Ion-sphere energy of the Yukawa one-component fluid

Model and conventions

The system consists of N classical point ions of charge e at number density n. They are neutralised by electrons of mean density n and fixed temperature T_e. The system is large, N → ∞ at fixed n. Units are SI, and Q² = e²/(4πε₀), so that Q²/r is an energy.

The electrons are taken to follow the ions instantly and to respond linearly to the electrostatic potential φ:

  n_e = n + δn,   δn = n eφ/(k_B T_e).   (1)

Equation (1) is a premise of the model at every distance from an ion. Neutrality requires the spatial mean of δn to vanish, and this fixes the zero of φ.

The Yukawa one-component fluid is the set of ions with the pair potential v and the pair energy U,

  v(r) = Q² exp(−r/λ)/r,   U = ½ Σ v(|r_j − r_l|),   (2)

where λ is the screening length and the sum runs over all ordered pairs with j ≠ l. The ion-sphere radius a, the screening parameter κ and the coupling parameter Γ at ion temperature T_i are defined by

  (4π/3) n a³ = 1,   κ = a/λ,   Γ = Q²/(a k_B T_i).

The reduced energy is u = U/(N k_B T_i). It contains no kinetic energy.

Problem 1. From screening electrons to the pair potential

Show that ψ = eφ + k_B T_e is a sum of the potentials v centred on the ions, and find λ. Express the electron density and the pair energy through ψ.

Solution. Poisson's equation for ions at the positions r_j reads

  ∇²φ = −(e/ε₀) [Σ δ(r − r_j) − n_e].

By (1), n_e = nψ/(k_B T_e). Multiplying Poisson's equation by e and using e²/ε₀ = 4πQ² gives

  (∇² − 1/λ²) ψ = −4πQ² Σ δ(r − r_j),   λ² = k_B T_e/(4πnQ²).   (3)

With 4πn = 3/a³, the expression for λ yields two relations:

  n_e = ψ/(4πQ²λ²),   k_B T_e = 4πnQ²λ² = 3Q²/(aκ²).   (4)

For a spherically symmetric function, ∇²ψ = (rψ)″/r. Away from an ion the radial solutions of (3) are therefore exp(−r/λ)/r and exp(r/λ)/r. Since ∇²(1/r) = −4πδ(r), a single ion requires ψ → Q²/r as r → 0, and the solution that does this and decays at large r is v. Equation (3) is linear, so for many ions ψ(r) = Σ v(|r − r_j|).

Let ψ_j be the value that remains at ion j when its own term v is subtracted from ψ. It is the sum of the potentials v of all other ions at that point, so (2) becomes

  U = ½ Σ ψ_j.   (5)

Problem 2. The neutral cell

The cell model makes three assumptions. Each ion rests at the centre of a sphere of radius a, the sphere is neutral, and ψ is spherically symmetric inside it. Show that the field vanishes at r = a, solve for ψ, and find the electron density at the cell edge.

Solution. Let N_e(r) be the number of electrons within the radius r. Integrate (3) over the ball of radius r, apply Gauss's theorem, and use the first relation in (4):

  r² ψ′(r) = −Q² [1 − N_e(r)].   (6)

A neutral cell has N_e(a) = 1. Hence ψ′(a) = 0, which is zero electric field at r = a.

The general radial solution with the singularity Q²/r at the centre is

  ψ(r) = Q² [exp(−r/λ) + B sinh(r/λ)]/r,   (7)

with a constant B. Its derivative at the edge is

  ψ′(a) = (Q²/a²) [−(1 + κ) exp(−κ) + B D],   D = κ cosh κ − sinh κ.

D vanishes at κ = 0 and has the derivative κ sinh κ, so D > 0 for κ > 0. The zero-field condition then gives

  B = (1 + κ) exp(−κ)/D.   (8)

Insert (8) in (7) at r = a and use D + (1 + κ) sinh κ = κ exp(κ). The edge values are

  ψ(a) = Q²κ/(aD) = η k_B T_e,   η = n_e(a)/n = κ³/(3D).   (9)

Because B > 0, both ψ and n_e are positive throughout the cell. N_e(r) thus rises from 0 to 1, and (6) shows that ψ′ < 0 for r < a. It follows that ψ(r) ≥ ψ(a) inside the cell.

Problem 3. The static energy

Find the reduced energy u of the cell model in closed form, and its behaviour at large κ.

Solution. The first term of (7) is the central ion's own potential v. The second term is regular at the origin and represents all the other ions. Since sinh(r/λ)/r → 1/λ as r → 0, every ion has

  ψ_j = Q²B/λ = (Q²/a) κB.

Equation (5) gives the energy per ion as

  U/N = (Q²/a) f(κ),   f(κ) = κB/2 = κ(1 + κ) exp(−κ)/(2D).   (10)

Writing the hyperbolic functions as exponentials gives

  2D exp(κ) = κ[exp(2κ) + 1] − [exp(2κ) − 1] = (κ + 1) + (κ − 1) exp(2κ).

Dividing (10) by k_B T_i, we obtain the ion-sphere energy

  u = Γ f(κ) = Γ κ(κ + 1)/[(κ + 1) + (κ − 1) exp(2κ)].   (11)

It holds for every κ > 0 under the assumptions of Problem 2. The energy is static: the ions sit at the cell centres, and T_i enters u through the choice of the energy unit alone.

At large κ the second term dominates the denominator, and f(κ)/[κ exp(−2κ)] → 1. The exponent 2κ = 2a/λ is the distance between the centres of two touching cells, measured in screening lengths.

Problem 4. Weak screening

Expand u for small κ through the term in κ². Show that the expansion contains a single odd power of κ.

Solution. With exp(−κ) = cosh κ − sinh κ, the numerator of B is

  (1 + κ) exp(−κ) = D + cosh κ − κ sinh κ.

Equation (10) therefore splits into two parts:

  f(κ) = κ/2 + κ (cosh κ − κ sinh κ)/(2D).   (12)

D is odd in κ and the bracket is even, so the second part is even. The single odd term is κ/2.

The Taylor series needed for the second part are

  cosh κ − κ sinh κ = 1 − κ²/2 − κ⁴/8 + O(κ⁶),
  D = (κ³/3) [1 + κ²/10 + κ⁴/280 + O(κ⁶)].

Write the quotient of the first series and the square bracket as 1 + c₁κ² + c₂κ⁴ + O(κ⁶). Multiplying out and comparing powers gives

  c₁ = −1/2 − 1/10 = −3/5,
  c₂ = −1/8 − 1/280 − c₁/10 = −12/175.

The prefactor of this quotient in (12) is 3/(2κ²). Hence

  u = Γ [3/(2κ²) − 9/10 + κ/2 − (18/175) κ² + O(κ⁴)].   (13)

Problem 5. What the terms mean

(a) Find the mean pair energy of ions placed independently and uniformly.

(b) Let W be the electrostatic energy of one cell, without the ion's bare Coulomb self-energy, plus the free energy (k_B T_e/(2n)) ∫δn² d³r of compressing the electrons. This quadratic free energy is the one whose minimisation with the electrostatic energy gives (1). Relate W to f.

(c) Obtain the limit of W as κ → 0 directly from electrostatics.

Solution. (a) Around any ion, the others have the uniform mean density n. The mean pair energy U₀ per ion is

  U₀/N = (n/2) ∫ v d³r = 2πnQ²λ² = (Q²/a) · 3/(2κ²).   (14)

This is the first term of (13). The remaining terms are the change in energy between uncorrelated ions and ions at the cell centres.

Compared with the energy 3/(2κ²) of uncorrelated ions, the cell energy f(κ) is lower throughout the plot, by a factor that grows to 3.6 at κ = 2; both are per ion and in units of Q²/a. The other two curves are the expansion (13) cut off after the term in κ, which lies above f, and after the term in κ², which lies below it. The latter falls short of f by only 0.29 % at κ = 1, but by 39 % at κ = 2.

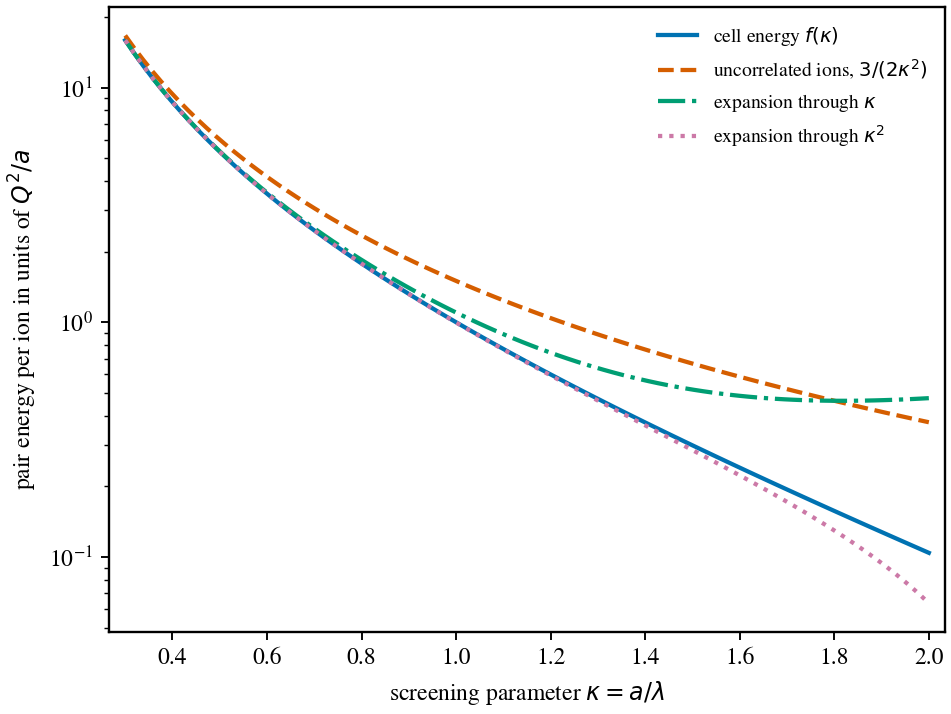

(b) Let φ₀ be the potential at the ion after its bare Coulomb potential has been removed. Near the origin v = Q²/r − Q²/λ + O(r), so (7) gives

  eφ₀ = Q²B/λ − Q²/λ − k_B T_e.

The electrostatic energy is half the integral of charge density times potential:

  E = ½ eφ₀ − ½ e ∫ (n + δn) φ d³r.

The cell is neutral, so ∫δn d³r = 0, and by (1) also ∫φ d³r = 0. This leaves E = ½ eφ₀ − ½ e ∫ δn φ d³r. By (1) again, the compression term equals +½ e ∫ δn φ d³r. The two integrals cancel in the sum, and W = ½ eφ₀. With (4) and (10),

  W = (Q²/a) [f(κ) − κ/2 − 3/(2κ²)]
    = −(Q²/a) [9/10 + (18/175) κ² + O(κ⁴)].   (15)

W differs from the pair energy per ion by two terms. The term −3Q²/(2aκ²) removes the uniform contribution (14). The term −Q²κ/(2a) = −Q²/(2λ) is the free energy of an ion in its own screening cloud, and it cancels the odd term of (13).

(c) Let κ → 0 at fixed Q²/a. By (4), (7) and (8), δn/n is of order κ² at each r > 0, while k_B T_e is of order 1/κ². The compression term is then of order κ² and vanishes, and the electrons fill the cell uniformly.

A shell of thickness dr holds 3r² dr/a³ electrons. Its energy with the ion is −(Q²/r) · 3r² dr/a³, which integrates over the cell to −(3/2) Q²/a. Its energy with the (r/a)³ electrons inside it is (Q²/r)(r/a)³ · 3r² dr/a³, which integrates to (3/5) Q²/a. The sum is −(9/10) Q²/a, in agreement with (15). The constant in (13) is thus the energy of a point charge in a uniform neutralising sphere.

Problem 6. The cell energy as a lower bound

Drop the assumptions of Problem 2, and place the ions anywhere in a periodic box of volume V = N/n. All pair sums include the periodic images. Show that

  U/N ≥ (Q²/a) f(κ)   (16)

for every configuration. Use the cell solution (7) as an auxiliary function to replace each point ion by a uniform ball.

Solution. The first step constructs the ball. Define χ(r) = ψ(r) − ψ(a) for r < a and χ = 0 for r ≥ a, with ψ from (7). By Problem 2, χ ≥ 0, and both χ and χ′ are continuous at r = a. The function g = v − χ therefore satisfies g ≤ v and has no surface source at r = a. The point sources of v and χ cancel, and (3), (4) and (9) give

  (∇² − 1/λ²) g = −4πQ² b(r),

where b = ηn for r < a and b = 0 outside. Since g decays at large r, it is the Yukawa potential of a uniform ball of total weight η. With ∗ denoting convolution, g = b ∗ v.

The second step compares the interactions. Two such balls interact through h = b ∗ g. Convolution with the non-negative function b preserves the inequality g ≤ v, so

  h = b ∗ g ≤ b ∗ v = g ≤ v.

Replace v by h in (2), then add and subtract the N self-terms:

  U ≥ ½ Σ h(r_j − r_l) − ½ N h(0),

where the sum now includes j = l.

The third step bounds this sum. Denote the Fourier transform, ∫ v(r) exp(−ik·r) d³r, by v_k, and likewise for b and h. Then v_k = 4πQ²/(k² + 1/λ²) is positive, and b_k is real because b is even. Hence h_k = b_k² v_k ≥ 0. In terms of the wave vectors k of the box,

  Σ h(r_j − r_l) = (1/V) Σ h_k |ρ_k|²,   ρ_k = Σ exp(−ik·r_j).

No term on the right is negative, so the sum is at least its k = 0 term. At k = 0 we have ρ_k = N and h_k = η² · 4πQ²λ². By (4) and (9), n times this value of h_k is η² k_B T_e = ηψ(a). Therefore

  U/N ≥ ½ [ηψ(a) − h(0)].

The last step evaluates h(0) = ∫ b g d³r. Inside the ball, g = ψ(a) − Q²B sinh(r/λ)/r. The integral of r sinh(r/λ) from 0 to a is λ²D, so

  h(0) = ηψ(a) − 4πnη Q²B λ²D = ηψ(a) − (Q²/a) κB.

The second form uses 4πnλ² = 3/(aκ²) and η = κ³/(3D). The terms ηψ(a) cancel in the bound, leaving U/N ≥ (Q²/a) κB/2, which is (16).

Since (16) holds for each configuration, it holds for any average over configurations. The Yukawa fluid has u ≥ Γ f(κ) at every ion temperature.

Problem 7. An ultracold neutral calcium plasma

A plasma of Ca⁺ ions of mass M = 40 amu has the density n = 10⁹ cm⁻³ and the electron temperature T_e = 32 K. Treat it as a uniform Yukawa fluid under the premises stated at the top of the page.

(a) Find a, λ and κ, and find Γ at T_i = 1 K.

(b) Evaluate the ion-sphere energy, compare it with the expansion (13), and find W.

(c) Suppose instead that the ions start at rest at independent, uniformly distributed positions. They then move under the forces of v, with n and λ held fixed. How high can their temperature rise, and how small can Γ become?

Solution. (a) The definition of a and the screening length in (3) give

  a = 6.20 μm,   λ = 12.3 μm,   κ = 0.503.

The energy unit is Q²/a = 0.232 meV, or Q²/(a k_B) = 2.69 K. At T_i = 1 K the coupling parameter is Γ = 2.69. By (9), the electron density at the cell edge is η = 0.975 times its mean.

(b) Equation (11) gives f = 5.2654. The static energy per ion is U/N = 1.22 meV, and u = 14.2. By Problem 6, these values are lower bounds for the pair energy of the model fluid at this density and these temperatures.

The terms in the bracket of (13) are:

  3/(2κ²) = 5.9399
  −9/10 = -0.9000
  κ/2 = 0.2513
  −(18/175) κ² = -0.0260

The first three add up to 5.2911, which exceeds f by 0.49 %. With the fourth term the sum is 5.2652, which lies below f by 1.9 × 10⁻⁴.

Equation (15) gives W = -0.9258 Q²/a = −0.215 meV. The pair energy is positive, whereas W is negative once the uniform term and the ion's own cloud are accounted for.

(c) Average all energies over the initial positions, and define T_i at later times by setting the mean kinetic energy per ion equal to (3/2) k_B T_i. The initial energy is the pair energy (14). With λ fixed, the sum of the kinetic energy and U is conserved:

  (3/2) k_B T_i + U/N = (Q²/a) · 3/(2κ²).

The bound (16) applies at each instant. With Δ(κ) = 3/(2κ²) − f(κ), it gives

  T_i ≤ T_max = (2/3) Δ Q²/(a k_B),   Γ ≥ Γ_min = 3/(2Δ).   (17)

By (13), Δ = 9/10 − κ/2 + (18/175) κ² + O(κ⁴), so Γ_min → 5/3 as κ → 0. At fixed κ, the limit T_max grows as the cube root of n, while Γ_min does not depend on n.

For the calcium plasma Δ = 0.675, and the ordering of the ions can release at most 0.157 meV per ion. The root-mean-square ion speed, √(3k_B T_i/M), cannot exceed 27.5 m/s. At κ = 0.503, the ions of the model heat to no more than T_max = 1.21 K, and their coupling parameter stays at or above Γ_min = 2.22.